**The statement under comment.** A dopant enters the half-space $x>0$ from a source that holds the surface concentration at $C_s$. Its diffusivity is extracted from one profile, taken after time $t$, by

$$D(C)=-\frac{1}{2t}\,\frac{dx}{dC}\int_0^{C}x(c)\,dc .\tag{1}$$

If every recorded depth is $z=x+d$ with a constant error $d$, the extracted value $D_d(C)$ obeys

$$\frac{D_d(C)-D(C)}{D(C)}=\frac{d}{x_m(C)},\qquad x_m(C)=\frac1C\int_0^C x(c)\,dc,\qquad \left|\frac{d}{x_m(C)}\right|\le\frac{|d|}{x(C)} .\tag{2}$$

**Comment 1, on the premises.** The concentration obeys

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\!\left(D(C)\frac{\partial C}{\partial x}\right),\qquad C(0,t)=C_s,\qquad C(x,0)=0\ \ (x>0).$$

- The surface stays at $x=0$, and $D$ depends on position and time through $C$ alone.
- The profile has the form $C=f(\eta)$ with $\eta=x/\sqrt t$. The function $f$ is continuous and falls from $C_s$ to 0, with $f'<0$ wherever $0<C<C_s$.
- The value 0 is reached at $\eta_e$, which may be finite or infinite. The flux vanishes there.
- Concentrations, depth increments and $t$ are recorded correctly, so $d$ is the one error. A positive $d$ means that the recorded zero lies outside the solid.

Below, $0<C<C_s$ unless a limit is named, and $x(C)$ is the inverse of the profile at the fixed time $t$.

**Comment 2, on "the profile depends on $x/\sqrt t$".** This form follows if the problem has a single solution. For any $\lambda>0$, put $C_\lambda(x,t)=C(\lambda x,\lambda^2t)$. Both sides of the diffusion equation acquire the factor $\lambda^2$, and the surface and initial values are unchanged. Thus $C_\lambda$ solves the same problem and equals $C$. Choosing $\lambda=\sqrt{t_0/t}$ with a fixed time $t_0$ gives

$$C(x,t)=C\!\left(x\sqrt{t_0/t},\,t_0\right),$$

which is a function of $x/\sqrt t$.

**Comment 3, on the passage to one variable.** The chain rule gives

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}f'(\eta),\qquad \frac{\partial C}{\partial x}=\frac{1}{\sqrt t}f'(\eta).$$

The second spatial derivative supplies another factor $1/\sqrt t$. After multiplication by $t$ the diffusion equation reads

$$-\frac{\eta}{2}f'=\frac{d}{d\eta}\left(Df'\right).\tag{3}$$

**Comment 4, on the limits of integration.** Integrate (3) from $\eta$ to $\eta_e$. The flux premise removes the term at $\eta_e$:

$$-\frac12\int_\eta^{\eta_e}s f'(s)\,ds=-D(C)f'(\eta).$$

Now substitute $c=f(s)$, so that $dc=f'(s)\,ds$. The limits become $C$ and 0, and reversing them changes the sign:

$$\frac12\int_0^C\eta(c)\,dc=-D(C)f'(\eta).\tag{4}$$

The integral converges even for infinite $\eta_e$, because the flux has a limit there. Division by $-f'(\eta)$, with $1/f'(\eta)=d\eta/dC$, gives

$$D(C)=-\frac12\frac{d\eta}{dC}\int_0^C\eta(c)\,dc .$$

Inserting $\eta=x/\sqrt t$ in both factors produces $1/t$, and hence (1).

**Comment 5, on what the origin error touches.** The extraction uses $z(C)=x(C)+d$ in place of $x(C)$. Since $d$ is constant, $dz/dC=dx/dC$, so the slope is unaffected. The integral changes:

$$\int_0^C z(c)\,dc=\int_0^C x(c)\,dc+Cd=C\,(x_m+d).$$

Therefore

$$D_d(C)=-\frac{1}{2t}\frac{dx}{dC}\,C\,(x_m+d),\qquad D(C)=-\frac{1}{2t}\frac{dx}{dC}\,C\,x_m .$$

Their ratio is $1+d/x_m$, which is the equality in (2). No expansion in small $d$ has been made. A positive $d$ raises the extracted diffusivity and a negative $d$ lowers it.

**Comment 6, on the mean and the bound.** The mean runs over concentration, with equal weight for equal intervals of $c$. Because the profile falls with depth, $c<C$ implies $x(c)>x(C)>0$. Averaging over $0<c<C$ gives $x_m(C)>x(C)$, and the bound in (2) follows.

The gap between the two depths has a direct meaning. The integral $\int_0^Cx(c)\,dc$ is the area under the profile after it has been cut off at height $C$. From the surface to $x(C)$ this area is a rectangle. Beyond $x(C)$ it is the tail of the profile. Hence

$$x_m(C)=x(C)+\frac{1}{C}\int_{x(C)}^\infty C(x')\,dx' .\tag{5}$$

The excess of $x_m$ over $x(C)$ is the dose deeper than $x(C)$, divided by $C$.

**Comment 7, on the surface.** As $C\to C_s$, $x(C)\to0$ and the bound $|d|/x(C)$ diverges. The error itself stays finite. With the total dose $Q=\int_0^\infty C\,dx$, (5) gives $x_m\to Q/C_s$, so the size of the fractional error tends to $|d|C_s/Q$. It rises towards this limit, since differentiation of $x_m$ yields

$$\frac{dx_m}{dC}=\frac{x(C)-x_m(C)}{C}<0 .$$

**Comment 8, on borrowing the plane of a diffusion couple.** For this half-space the area under the whole profile gives

$$\int_0^{C_s}x\,dC=Q>0,\qquad \int_0^{C_s}z\,dC=Q+C_sd .$$

A separately known dose therefore determines $d$. Choosing the origin so that $\int_0^{C_s}z\,dC=0$ would instead introduce the error $d=-Q/C_s$. The extracted diffusivity would then carry the factor $1-Q/(C_sx_m)$, which tends to 0 at the surface.

**Comment 9, on the depth in the denominator.** Both $x_m$ and $x(C)$ in (2) are true depths, while the record supplies $z(C)$. If $|d|<z(C)$, then $x(C)=z(C)-d\ge z(C)-|d|>0$, and

$$\left|\frac{D_d-D}{D}\right|\le\frac{|d|}{z(C)-|d|} .$$

This form needs a limit on the size of $d$, but not its sign.

**Comment 10, on whether the bound can be tightened.** Let $u=C/C_s$ and consider the profiles

$$x=L\,(1-u^n),\qquad L=b\sqrt t,\qquad n\ge1,$$

with constant $b>0$. Integration over $u$ gives

$$x_m=L\left(1-\frac{u^n}{n+1}\right),$$

and (1) assigns to them

$$D=\frac{nL^2}{2t}\,u^n\left(1-\frac{u^n}{n+1}\right).\tag{6}$$

Since $L^2/t=b^2$, this $D$ depends on $C$ alone. With it, (4) holds. Differentiating (4) with respect to $\eta$ returns (3), and the flux vanishes as $C\to0$. The profiles thus satisfy the premises.

For them, the error divided by its bound is

$$\frac{x(C)}{x_m(C)}=\frac{1-u^n}{1-u^n/(n+1)} .$$

At fixed $0<u<1$ this ratio tends to 1 as $n\to\infty$. No bound of the form $k|d|/x(C)$ with $k<1$ can therefore hold for all profiles admitted by the premises.

**Comment 11, with numbers.** Take a model arsenic profile in silicon that reaches zero concentration at $L=$ 20 nm, with an origin error $d=$ 1 nm. Its shape is assumed to be the case $n=1$ of Comment 10, a straight line, and the diffusion time is assumed to be 60 s. Evaluate at $u=$ 0.5.

The true depth and the mean depth are

$$x=L(1-u)=10\ \text{nm},\qquad x_m=L\left(1-\frac u2\right)=15\ \text{nm}.$$

From (6) with $n=1$, the model's diffusivity is

$$D=\frac{L^2}{4t}\,u(2-u),$$

which equals 1.25 × 10⁻¹⁴ cm²/s. The shifted record gives $D_d=D(1+d/x_m)$, or 1.33 × 10⁻¹⁴ cm²/s.

The fractional error $d/x_m$ is 6.67 percent, below its bound $d/x$ of 10 percent. Reversing the sign of $d$ turns the overestimate into an underestimate of the same size. Towards the surface, where $Q/C_s=L/2$, the fractional error tends to $2d/L$, or 10 percent.

The relative concentration $u=C/C_s$ is varied in the plot, which shows the fractional error $d/x_m$ and its bound $d/x$ for the straight-line profile with $L=$ 20 nm and $d=$ 1 nm held fixed. The two curves start together at low concentration and separate as $u$ grows. The bound climbs ever more steeply, while the error rises slowly and stays below its surface limit $2d/L$.

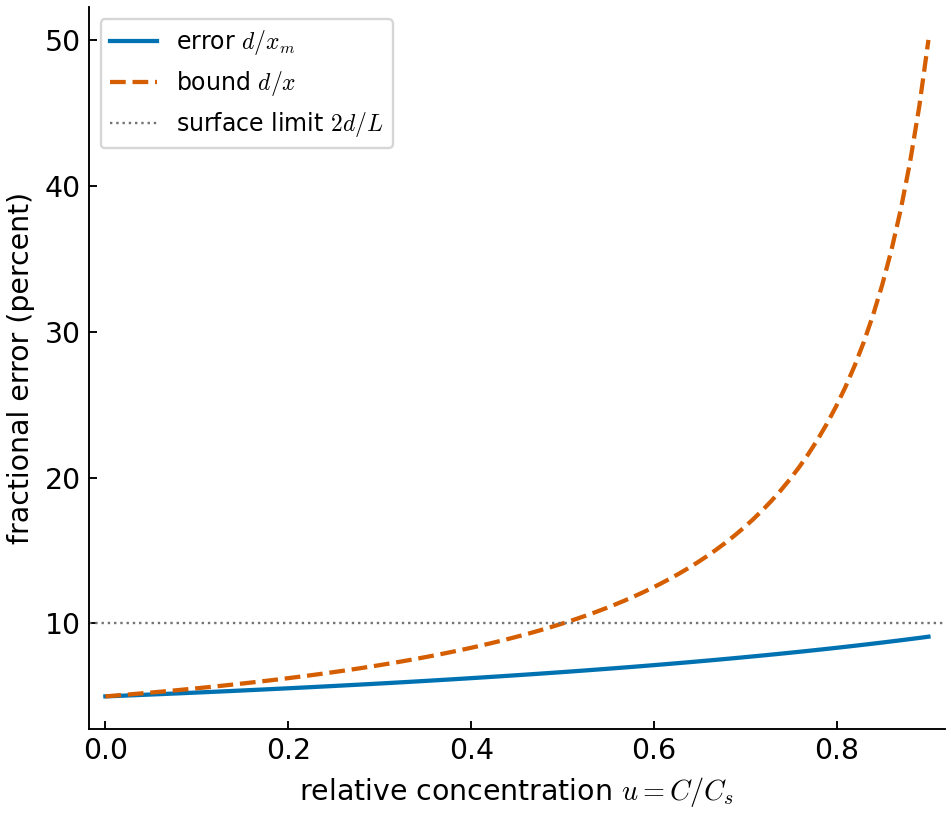

